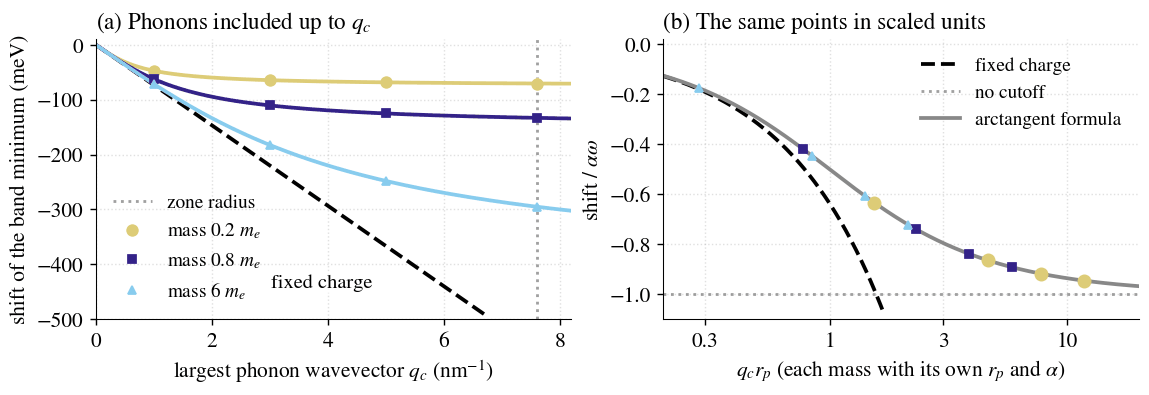

Put an electron at rest into a crystal made of positive and negative ions, and hold every ion still. Now release them. The ions shift slightly around the newcomer, and its energy drops. How far?

Let the crystal respond in stages, longest ripples first. This is an order of counting, not of time. Moving right in panel (a) admits ever shorter ripples. The crystal is a model with round numbers, roughly like hafnium oxide, and each ripple quantum costs 80 meV. The energies are calculated to leading order in the electron's coupling to the ripples.

Follow the dark blue electron, with 0.8 of the free-electron mass. It sets out along the dashed line, which belongs to a charge nailed in place. That line is straight because two effects cancel: shorter ripples are more numerous, but each one responds more weakly to the charge.

Then our electron peels away. It isn't nailed down, so creating a ripple gives it a kick, and shorter ripples kick harder. At about 1.3 nm⁻¹ the energy of the kick has grown to match the 80 meV of the ripple itself. Each ripple there lowers the energy by only half as much as it would for the nailed charge, and the curve is half as steep as the dashed line.

Panel (b) puts this balance point at 1 on the horizontal axis for every mass. Read the height of the grey curve there, and you know how much of the full drop the longer ripples have already delivered.

Now exchange our electron for the light blue one, 7.5 times heavier. It recoils less, so it stays near the dashed line for longer. If ripples could be arbitrarily short, the full drop would grow as the square root of the mass, making this one $\sqrt{7.5}\approx2.7$ times deeper. But a crystal built of atoms has a shortest ripple, marked roughly by the vertical dotted line in (a). Divide the depths of the two markers on that line, and the ratio is only about 2.2.

The missing part is in panel (b). Find the rightmost triangle and the rightmost square, and compare their heights above the dotted floor at −1. The square has nearly arrived; the triangle still has more than a quarter of the way to go. The ripples that would carry it down don't exist in this crystal. Multiply 2.7 by the triangle's reading and divide by the square's, and the 2.2 comes back.

So the electron's mass decides which features of the crystal matter. A light electron draws almost all its energy drop from ripples much longer than the spacing of the atoms, and hardly notices where the ripples end. A heavy one is still sinking in energy when the crystal runs out of ripples. Its final depth therefore depends on the atomic spacing, just where treating the crystal as a smooth medium becomes a rough estimate.